## Injection crossover of iron-contaminated silicon lifetimes

Dissociating iron–boron pairs in a boron-doped silicon crystal changes its recombination lifetime by an amount that depends on the injected carrier density. At one density the change is zero. This crossover follows from the capture kinetics of the two forms of iron, and the iron concentration drops out of it.

### Premises and conventions

The crystal is uniform, p-type and non-degenerate. Its equilibrium electron and hole densities are $n_0$ and $p_0$, with $n_0p_0=n_i^2$. Steady injection raises them to

$$n=n_0+\Delta n,\qquad p=p_0+\Delta n .$$

The derivation uses these premises.

1. Each iron atom is either isolated on an interstitial site, written Fe$_i$, or paired with a boron acceptor, written FeB. The total iron concentration is $N$, and a fraction $x$ of it is paired. This fraction stays fixed while a lifetime is measured.
2. Each form acts through one energy level that holds zero or one electron. Different centres capture carriers independently.
3. Changing $x$ alters neither $p_0$ nor the recombination through everything other than iron.
4. $N$ is small compared with $\Delta n$. Injection changes the charge of no centre other than iron.

The third premise is consistent with charge balance when isolated iron carries charge $+e$, the acceptor $-e$ and the pair zero. Forming a pair then leaves the total fixed charge unchanged, and $p_0$ with it.

The fourth premise justifies equal excess densities. Charge neutrality requires the excess hole density to equal the excess free-electron density plus the change in the density of electrons on iron levels. That change has a magnitude of at most $N$, so the two excess densities differ by at most $N$.

Unprimed symbols belong to Fe$_i$ and primed symbols to FeB. With capture cross sections $\sigma_n,\sigma_p$ and thermal velocities $v_n,v_p$, define

$$a=\frac{1}{\sigma_nv_n},\quad b=\frac{1}{\sigma_pv_p},\qquad a'=\frac{1}{\sigma_n'v_n},\quad b'=\frac{1}{\sigma_p'v_p}.$$

Each is the inverse of a capture coefficient and has the dimension of time divided by volume. The lifetime is defined as $\tau=\Delta n/U$, where $U$ is the net recombination rate per volume.

### Recombination through one level

Consider first a concentration $N$ of a single kind of centre, with capture coefficients $c_n=1/a$ and $c_p=1/b$. Let $f$ be the fraction of centres whose level holds an electron. Electrons are captured by empty levels and emitted from filled ones, so the net electron capture rate per volume is

$$U_n=N\left[c_n n(1-f)-e_n f\right].$$

Holes are captured by filled levels and emitted from empty ones:

$$U_p=N\left[c_p p f-e_p(1-f)\right].$$

In equilibrium, detailed balance makes each rate vanish separately. With the equilibrium occupation $f_0$ this gives

$$e_n=c_nn_1,\quad n_1=n_0\frac{1-f_0}{f_0},\qquad e_p=c_pp_1,\quad p_1=p_0\frac{f_0}{1-f_0}.$$

Multiplication yields $n_1p_1=n_0p_0=n_i^2$. The emission coefficients are taken to keep these values under injection.

The densities $n_1$ and $p_1$ follow from the level position. Let $E_t$ be the effective level, which includes the degeneracy factor, so that $f_0=1/[1+e^{(E_t-E_F)/k_BT}]$. Then $(1-f_0)/f_0=e^{(E_t-E_F)/k_BT}$. Boltzmann statistics give $n_0=N_ce^{-(E_c-E_F)/k_BT}$, with $N_c$ the effective density of states of the conduction band. The Fermi energy cancels in the product:

$$n_1=N_ce^{-(E_c-E_t)/k_BT}.$$

The same argument for holes gives

$$p_1=N_ve^{-(E_t-E_v)/k_BT}.$$

In the steady state the occupation is constant, so $U_n=U_p$. This equation is linear in $f$, and its solution is

$$f=\frac{c_nn+c_pp_1}{c_n(n+n_1)+c_p(p+p_1)},\qquad 1-f=\frac{c_nn_1+c_pp}{c_n(n+n_1)+c_p(p+p_1)}.$$

Insert both into $U_n$. The terms $c_nnn_1$ cancel, which leaves

$$U=N\,\frac{c_nc_p(np-n_1p_1)}{c_n(n+n_1)+c_p(p+p_1)}.$$

Division of numerator and denominator by $c_nc_p$, with $n_1p_1=n_i^2$, gives the Shockley–Read–Hall rate in the present notation:

$$U=\frac{N(np-n_i^2)}{a(p+p_1)+b(n+n_1)}.$$

The constant $a$, which describes electron capture, multiplies the hole densities, and $b$ multiplies the electron densities.

### The lifetime as a function of injection

The driving term factorises:

$$np-n_i^2=(n_0+\Delta n)(p_0+\Delta n)-n_0p_0=\Delta n\,(n_0+p_0+\Delta n).$$

Hence $\Delta n$ cancels in $\tau=\Delta n/U$. The product of lifetime and concentration is a function $K$ that contains no concentration of centres:

$$N\tau=K(\Delta n)=\frac{A+S\,\Delta n}{m+\Delta n},$$

$$A=a(p_0+p_1)+b(n_0+n_1),\qquad S=a+b,\qquad m=n_0+p_0 .$$

For FeB the same form holds with $A'$, $S'$ and the same $m$. The mathematical limits of $K$ are $A/m$ for $\Delta n\to0$ and $S$ for $\Delta n\to\infty$. Between them the slope is

$$\frac{dK}{d\Delta n}=\frac{Sm-A}{(m+\Delta n)^2}=\frac{a(n_0-p_1)+b(p_0-n_1)}{(m+\Delta n)^2}.$$

Its sign does not depend on $\Delta n$, so each curve is monotonic or constant. If $n_0$ and $p_1$ contribute little, the curve rises for $n_1<p_0$ and falls for $n_1>p_0$. A level with a large $n_1$ returns many captured electrons to the conduction band before a hole arrives. Its lifetime at low injection is therefore long, and this advantage shrinks as the hole density grows.

### Two preparations of the same crystal

Independent recombination rates add. Let $\tau_{\rm r}$ be the lifetime due to all processes other than iron; it may depend on $\Delta n$. With a paired fraction $x$,

$$\frac1{\tau(x)}=\frac1{\tau_{\rm r}}+N\left[\frac{1-x}{K}+\frac{x}{K'}\right].$$

Take two preparations with paired fractions $x_1\ne x_2$ and compare them at the same $\Delta n$. The term $1/\tau_{\rm r}$ cancels in the difference:

$$\frac1{\tau(x_2)}-\frac1{\tau(x_1)}=N(x_2-x_1)\left[\frac1{K'}-\frac1K\right].$$

For $N>0$ the two lifetimes agree if and only if $K=K'$. Complete pairing or complete dissociation is thus not needed: all curves $\tau(x)$ pass through the same point.

### The crossover density

The functions $K$ and $K'$ have the same positive denominator $m+\Delta n$. Their equality therefore reduces to a linear equation,

$$A+S\,\Delta n=A'+S'\,\Delta n .$$

For $S\ne S'$ its single solution is

$$\Delta n_\times=\frac{A'-A}{S-S'} .$$

It is a physical crossing when $\Delta n_\times>0$, that is, when $A'-A$ and $S-S'$ have the same sign. Equivalently, the order of the two curves in the limit $\Delta n\to0$ must be opposite to their order in the limit $\Delta n\to\infty$. Subtraction of the two functions shows the order on each side:

$$K'-K=\frac{(S-S')(\Delta n_\times-\Delta n)}{m+\Delta n}.$$

For $S>S'$ and $\Delta n_\times>0$, paired iron gives the longer lifetime below the crossover and the shorter lifetime above it.

Now write out the numerator and separate the terms with $p_0$ and $n_1'$ from the rest:

$$A'-A=(a'-a)p_0+b'n_1'+r,$$

$$r=a'p_1'-ap_1+(b'-b)n_0-bn_1 .$$

When $|r|$ is small compared with $|(a'-a)p_0+b'n_1'|$, the crossover becomes

$$\boxed{\;\Delta n_\times\simeq\frac{(a'-a)p_0+b'n_1'}{a+b-a'-b'}\;}$$

The relative correction to this expression is $r/[(a'-a)p_0+b'n_1']$, because the denominator is the same in both forms. The condition thus compares densities weighted by inverse capture coefficients. A small $n_1$ alone is insufficient if $b$ is large enough to make $bn_1$ comparable with the retained terms.

### What the result contains

**Iron concentration.** At fixed $p_0$ neither form of $\Delta n_\times$ contains $N$. The iron-limited lifetime at the crossing does contain it. Insertion of $\Delta n_\times$ into $K$ gives

$$N\tau_\times=\frac{SA'-S'A}{(S-S')m+A'-A}.$$

A larger iron concentration therefore moves the crossing point to a shorter lifetime at the same injection density.

**Sensitivity to iron.** The bracket in the difference of inverse lifetimes is

$$\frac1{K'}-\frac1K=\frac{(S-S')(\Delta n-\Delta n_\times)(m+\Delta n)}{(A+S\Delta n)(A'+S'\Delta n)} .$$

It changes sign at $\Delta n_\times$. The difference between two inverse lifetimes measured at this density is zero for every $N$ and so carries no information on $N$. At any other density the measured difference, divided by this bracket and by $x_2-x_1$, gives $N$.

**Doping.** With fixed capture constants and fixed $n_1'$, the boxed expression is linear in $p_0$:

$$\frac{\partial\Delta n_\times}{\partial p_0}=\frac{a'-a}{a+b-a'-b'} .$$

The slope vanishes for equal electron capture coefficients of the two forms. The intercept $b'n_1'/(a+b-a'-b')$ comes from electron emission by the pair.

**Pair level.** Let $G'=E_c-E_t'$ be the depth of the pair level below the conduction band. Since $\partial n_1'/\partial G'=-n_1'/k_BT$ at fixed temperature,

$$\frac{\partial\Delta n_\times}{\partial G'}=-\frac{b'n_1'}{k_BT\,(a+b-a'-b')} .$$

For a positive denominator, a deeper pair level moves the crossover to lower injection.

### Numerical illustration

Take float-zone silicon with 10¹⁵ boron atoms per cm$^3$ at 300 K. Acceptors are assumed fully ionised, and $p_0$ is set equal to the boron concentration. The band gap is 1.12 eV (compiled value, Wing 2021). The iron concentration is 10¹¹ cm$^{-3}$.

The kinetic data form a model. Its assumed effective densities of states are $N_c$ = 3 × 10¹⁹ cm$^{-3}$ and $N_v$ = 3 × 10¹⁹ cm$^{-3}$. The assumed thermal velocities are $v_n$ = 2 × 10⁷ cm/s and $v_p$ = 1.6 × 10⁷ cm/s. The assumed levels and cross sections are:

| Assumed parameter | Fe$_i$ | FeB |
|---|---|---|
| Effective level | $E_v$ + 0.38 eV | $E_c$ − 0.23 eV |
| Electron cross section (cm$^2$) | 4 × 10⁻¹⁴ | 3 × 10⁻¹⁴ |
| Hole cross section (cm$^2$) | 7 × 10⁻¹⁷ | 2 × 10⁻¹⁵ |

The inverse capture coefficients follow from their definitions:

| Quantity (s cm$^{-3}$) | Fe$_i$ | FeB |
|---|---|---|
| $1/(\sigma_nv_n)$ | $a$ = 1.25 × 10⁶ | $a'$ = 1.67 × 10⁶ |
| $1/(\sigma_pv_p)$ | $b$ = 8.93 × 10⁸ | $b'$ = 3.12 × 10⁷ |

The pair level gives $n_1'$ = 4.10 × 10¹⁵ cm$^{-3}$, which exceeds $p_0$. The two parts of the numerator are

- $(a'-a)p_0$ = 4.17 × 10²⁰ s cm$^{-6}$,
- $b'n_1'$ = 1.28 × 10²³ s cm$^{-6}$.

The denominator is $a+b-a'-b'$ = 8.61 × 10⁸ s cm$^{-3}$. Division gives the model's crossover density

$\Delta n_\times$ = **1.49 × 10¹⁴ cm$^{-3}$**.

The full expression, with all level densities and $n_0$ retained, differs from this value by a relative amount of 1.2 × 10⁻⁴. The terms collected in $r$ are therefore small here.

The iron-limited lifetimes $K/N$ and $K'/N$ below, the crossing and the values on either side, use the full expressions:

| $\Delta n$ (cm$^{-3}$) | All iron isolated (ms) | All iron paired (ms) |
|---|---|---|
| 10¹³ | 0.101 | 1.29 |
| 1.49 × 10¹⁴ | 1.17 | 1.17 |
| 10¹⁶ | 8.13 | 0.417 |

At the lowest injection in the table, $N/\Delta n$ is 0.010, in keeping with the fourth premise. Dissociation shortens the lifetime in the first row, leaves it unchanged in the second and lengthens it in the third. Multiplying the iron concentration by ten would divide every lifetime in these expressions by ten and leave $\Delta n_\times$ at the same value.

All three curves pass through one point at $\Delta n_\times$, where the lifetime for isolated iron, which rises with injection, meets the falling one for paired iron. Plotted is the iron-limited lifetime from the full expressions against $\Delta n$, for iron fully isolated, half paired and fully paired. The temperature is fixed at 300 K, the boron concentration at 10¹⁵ cm$^{-3}$ and the iron concentration at 10¹¹ cm$^{-3}$.

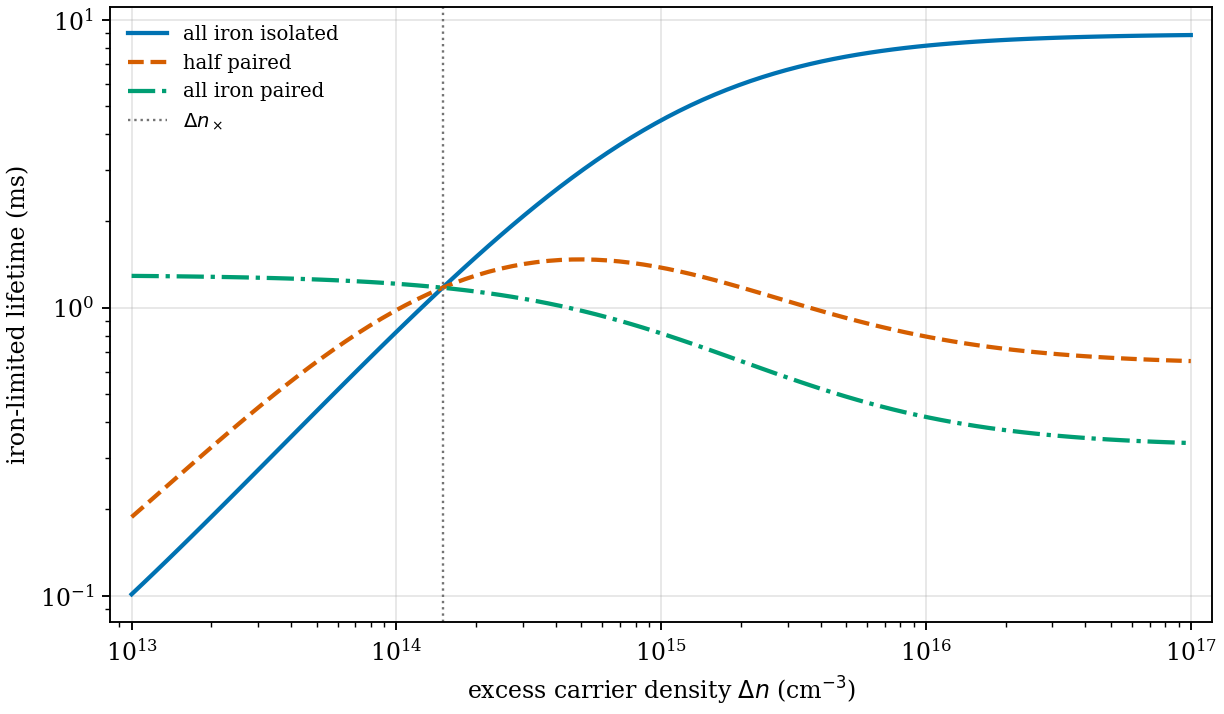

